**Premises and conventions**

A molecular dynamics trajectory at temperature T follows Markov dynamics, for instance Langevin dynamics. Its phase space is divided into states, one for each basin of the potential energy, and an escape is a crossing from one state into another. Each of M ≥ 1 replicas of the system runs on its own processor with its own random forces. The processors are equally fast, escapes are detected at once, and messages take no time. Angle brackets denote means.

Two clocks have to be kept apart. Trajectory time is the physical time credited to the simulated system. Wall time is the elapsed computing time, expressed as the length of trajectory that one processor would integrate in it. An ordinary serial run advances both clocks equally.

One cycle of parallel replica dynamics has three stages.

Dephasing takes the wall time a > 0. It prepares M independent samples of the quasi-stationary distribution of the current state. This is the distribution that the dynamics leaves unchanged when conditioned on no escape having occurred.

The parallel stage takes a random wall time τ. All replicas run until the first one escapes.

The serial stage takes the wall time b > 0, the correlation time. The replica that escaped runs on alone, so that recrossings and follow-on jumps can take place. At the end its distribution is taken to be quasi-stationary in the state it then occupies.

That a and b suffice for these purposes is a premise. So is the equality of the total escape rate k, defined in Problem 1, for all states visited.

**Problem 1. Where the exponential comes from**

A replica starts in the quasi-stationary distribution and can leave through several exits j. Find the joint distribution of its escape time and its exit.

Solution. Let P(t) be the probability of no escape up to time t, with 0 < P(t) < 1 for t > 0. A replica that has survived until t is distributed as it was at the start. By the Markov property it survives a further time s with probability P(s), so

P(t + s) = P(t) P(s).

The decreasing solutions of this equation are P(t) = exp(−kt) with a constant k > 0, the total escape rate.

Since the distribution of the survivors does not change, their probability per unit time of leaving through exit j is a constant kⱼ too, and the kⱼ add up to k. The joint density of time and exit is

pⱼ(t) = kⱼ exp(−kt) = (kⱼ/k) · k exp(−kt).  (1)

The density factorises. Exit j has probability kⱼ/k however early or late the escape occurs, so picking the earliest of several escapes will favour no exit.

**Problem 2. What may be credited to the trajectory clock**

Find the distribution of τ. Decide how much trajectory time each of the three stages earns.

Solution. For the first escape to occur at time t through exit j, one replica has to escape there and then while the other M − 1 survive. There are M choices of that replica, and the replicas are independent. The joint density is therefore

M kⱼ exp(−kt) · [exp(−kt)]^(M − 1) = M kⱼ exp(−Mkt).

Summing over j shows that τ is exponential with rate Mk, so

⟨τ⟩ = 1/(Mk).  (2)

Now change the variable to s = Mt, the time accumulated by all replicas together. The Jacobian dt/ds = 1/M cancels the factor M and leaves kⱼ exp(−ks), which is (1). Crediting Mτ thus reproduces the whole joint distribution of escape time and exit of a single trajectory. The time spent by the replicas that did not escape is part of this credit.

The serial stage is a piece of the actual trajectory, integrated without any condition, and it earns its full length b.

Dephasing earns nothing. The trajectory is already quasi-stationary when the preceding serial stage ends, so by (1) its mean remaining stay is 1/k, and ⟨Mτ⟩ = 1/k supplies all of it. Crediting a as well would lengthen that stay wrongly to 1/k + a.

**Problem 3. The speed-up of a long run**

Define the speed-up S as total trajectory time divided by total wall time, in the limit of many cycles. Calculate it.

Solution. By Problem 2, one cycle yields the trajectory time X and costs the wall time W, where

X = Mτ + b,  W = a + τ + b.

With (2) their means are

⟨X⟩ = 1/k + b,  ⟨W⟩ = 1/(Mk) + a + b.

The cycles are independent and identically distributed, because each parallel stage starts from fresh samples and has the same rate Mk. Divide both totals by the number of cycles. The strong law of large numbers sends the two quotients to ⟨X⟩ and ⟨W⟩, so S = ⟨X⟩/⟨W⟩. Multiplying numerator and denominator by Mk gives

S = M(1 + kb)/[1 + Mk(a + b)].  (3)

The time b appears above and below the line because the serial stage both costs wall time and advances the trajectory. The time a appears below the line alone because dephasing is pure cost.

The argument used the stage lengths through their means. Hence (3) also holds for random lengths of the dephasing and serial stages, with a and b replaced by their finite means, provided the cycles remain independent and identically distributed.

**Problem 4. Which mean is meant**

Each cycle has its own ratio X/W. For fixed a and b, find ⟨X/W⟩ and compare it with S.

Solution. Write d = a + b for the total overhead. Since τ = W − d, we have X = MW − (Md − b), and so

⟨X/W⟩ = M − (Md − b)⟨1/W⟩,

S = M − (Md − b)/⟨W⟩.

The coefficient Md − b is positive, because M ≥ 1 and a > 0. The function 1/W is strictly convex, so Jensen's inequality gives ⟨1/W⟩ > 1/⟨W⟩. It follows that

⟨X/W⟩ < S < M.

To evaluate ⟨1/W⟩, integrate Mk exp(−Mkτ)/(τ + d) over τ from 0 to ∞ with the substitution u = Mk(τ + d). With x = Mkd the result is Mk exp(x) E₁(x), where E₁(x) is the integral of exp(−u)/u from u = x to ∞. Therefore

⟨X/W⟩ = M[1 − (x − kb) exp(x) E₁(x)].  (4)

The plain average (4) gives each cycle the same weight. Weighting each ratio by the wall time of its cycle gives ⟨W · X/W⟩/⟨W⟩ = S instead. The mean speed-up that fixes the duration of a run is thus the ratio of means (3).

**Problem 5. The ceiling, the price of approaching it, and the break-even point**

Find the limit of S for many replicas, the efficiency η = S/M, and the condition for beating a serial run.

Solution. Introduce

M₀ = 1/[k(a + b)],  S∞ = (1 + kb)/[k(a + b)].  (5)

Then (3) becomes

S = S∞ M/(M + M₀),  η = (1 + kb)/(1 + M/M₀).  (6)

The speed-up rises monotonically with M and saturates at S∞. In that limit the wall time of the parallel stage has shrunk to zero, and each cycle still costs a + b for a mean gain of 1/k + b.

Treat M as continuous for the moment. At M = M₀ the mean parallel stage 1/(Mk) is as long as the overhead, and S is half of S∞. Nine tenths of S∞ takes M = 9M₀, where the efficiency has dropped to (1 + kb)/10.

If speed and efficiency are valued equally through their product Sη, the best choice is M₀. Indeed

d(Sη)/dM = (1 + kb)²(1 − M/M₀)/(1 + M/M₀)³

changes from positive to negative there.

For the break-even point, subtract 1 from (3):

S − 1 = [M(1 − ka) − 1]/[1 + Mk(a + b)].  (7)

A gain requires ka < 1, and it then sets in for M > 1/(1 − ka). The time b has dropped out of this condition because the serial stage advances both clocks equally. If ka ≥ 1, dephasing costs at least the mean wait 1/k that the replicas were meant to shorten, and no M gives a gain.

**Problem 6. An escape during the serial stage**

Change the rule so that the serial stage ends once a time b has passed without a crossing, each crossing restarting the count. Assume that crossings in this stage form a Poisson process of rate k. Find the speed-up.

Solution. Let B be the mean length of the stage. With probability exp(−kb) no crossing occurs, and the length is b. Otherwise the first crossing comes at a time t < b, with density k exp(−kt), and a further mean time B is needed. Hence

B = b exp(−kb) + ∫₀ᵇ (t + B) k exp(−kt) dt.

The integral equals (B + 1/k)[1 − exp(−kb)] − b exp(−kb). Solving for B gives

B = [exp(kb) − 1]/k.

By the last step of Problem 3, B takes the place of b in (3). The speed-up with restarts is

Sᵣ = M exp(kb)/{1 + M[ka + exp(kb) − 1]}.  (8)

As a check, the number of restarts is geometrically distributed with mean exp(kb) − 1. Together with the escape that ends the parallel stage, a cycle holds exp(kb) escapes on average. Its mean trajectory time is 1/k + B = exp(kb)/k, so the time per escape is 1/k, as it should be.

The expansion B = b + kb²/2 + … shows that restarts lengthen the stage by the fraction kb/2 to first order. Differentiating (3) gives

∂S/∂b = −Mk[M(1 − ka) − 1]/[1 + Mk(a + b)]².

Comparison with (7) shows that this is negative whenever S > 1. Since B > b, restarts then lower the speed-up.

**Problem 7. A self-interstitial cluster in silicon at 900 K**

Model the cluster as a defect that hops between equivalent states at the total rate

k = ν exp(−E/(k_B T)),

where k_B is the Boltzmann constant. Assume a barrier E = 0.8 eV. Assume also that the prefactor, summed over all hop directions, equals the Debye frequency ν = k_B θ/h. Here h is the Planck constant and θ = 645 K is the Debye temperature of silicon (compiled value, Råsander 2015).

Take assumed stage lengths a = 10 ps and b = 5 ps, and an assumed computing cost of 1 s per picosecond of trajectory on one processor. All results below belong to this model. Find the ceiling, and the computing time for a trajectory of length L = 2000 ns.

Solution. The prefactor is ν = 1.34 × 10¹³ s⁻¹ and the thermal energy is k_B T = 0.0776 eV. They give k = 4.45 × 10⁸ s⁻¹, a mean wait of 2.25 ns. At this rate the trajectory holds kL = 890 hops on average, and a serial run takes 556 hours.

The overheads in units of the mean wait are ka = 0.00445 and kb = 0.00223. Equation (5) gives

M₀ = 149.7,  S∞ = 150.1.

The computing time in the long-run limit is the serial time divided by S. From (3):

M = 1: S = 0.996, η = 99.6 %, 558 hours.

M = 16: S = 14.5, η = 90.5 %, 38.3 hours.

M = 64: S = 44.9, η = 70.2 %, 12.4 hours.

M = 256: S = 94.7, η = 37.0 %, 5.87 hours.

M = 1024: S = 131, η = 12.8 %, 4.24 hours.

A single replica is slower than the serial run, as (7) requires. The last step in the list uses four times as many processors and raises the speed by a factor of 1.38. No number of replicas brings the long-run computing time below 3.70 hours.

At M = 256, the plain average (4) of the cycle ratios is 78.1, against the long-run speed-up of 94.7. At the same M, the restart rule (8) lowers the speed-up by 0.023 %.

**Problem 8. The same cluster with a change of shape**

Give every state of the model a further exit that rearranges the cluster without displacing it. Assume for it the barrier E′ = 0.6 eV and the same prefactor ν. Keep a, b, L and the hop rate. What becomes of the speed-up at 900 K?

Solution. The parallel stage ends at the first escape of any kind, so the rate that enters (3) is the sum over all exits:

k′ = k + ν exp(−E′/(k_B T)) = 6.31 × 10⁹ s⁻¹.

By (1), the fraction k/k′ = 7.05 % of the escapes are hops. Hops therefore still occur at the rate (k/k′)k′ = k per unit trajectory time, but each rearrangement that ends a parallel stage now incurs the overhead a + b too. The derivative of (3),

∂S/∂k = −M[M(a + b) − b]/[1 + Mk(a + b)]²,

is negative, so the added exit lowers the speed-up for every M.

With k′ in place of k, equation (5) gives M₀ = 10.6 and S∞ = 10.9. For M = 256 the speed-up falls from 94.7 to 10.5. The same 2000 ns of cluster motion, with the same mean number of hops, now takes 53.1 hours instead of 5.87 hours.

The speed-up stays close to the ideal line S = M for few replicas and then levels off, much sooner when the cluster can also rearrange. The curves show (3) at 900 K with a = 10 ps and b = 5 ps, for hops only (rate k) and for both exits (rate k′). The first bends near M₀ = 149.7 towards the ceiling S∞ = 150.1, the second already near M₀ = 10.6 towards S∞ = 10.9.

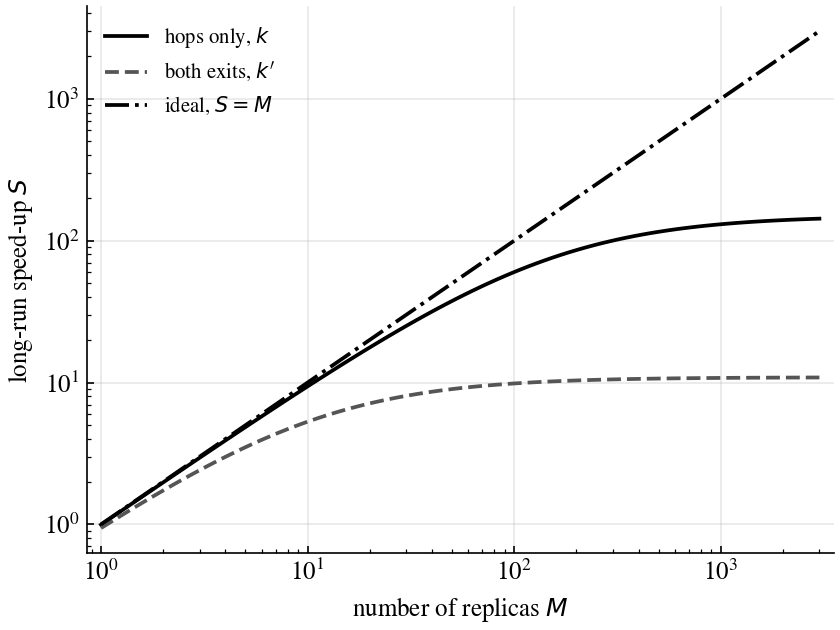

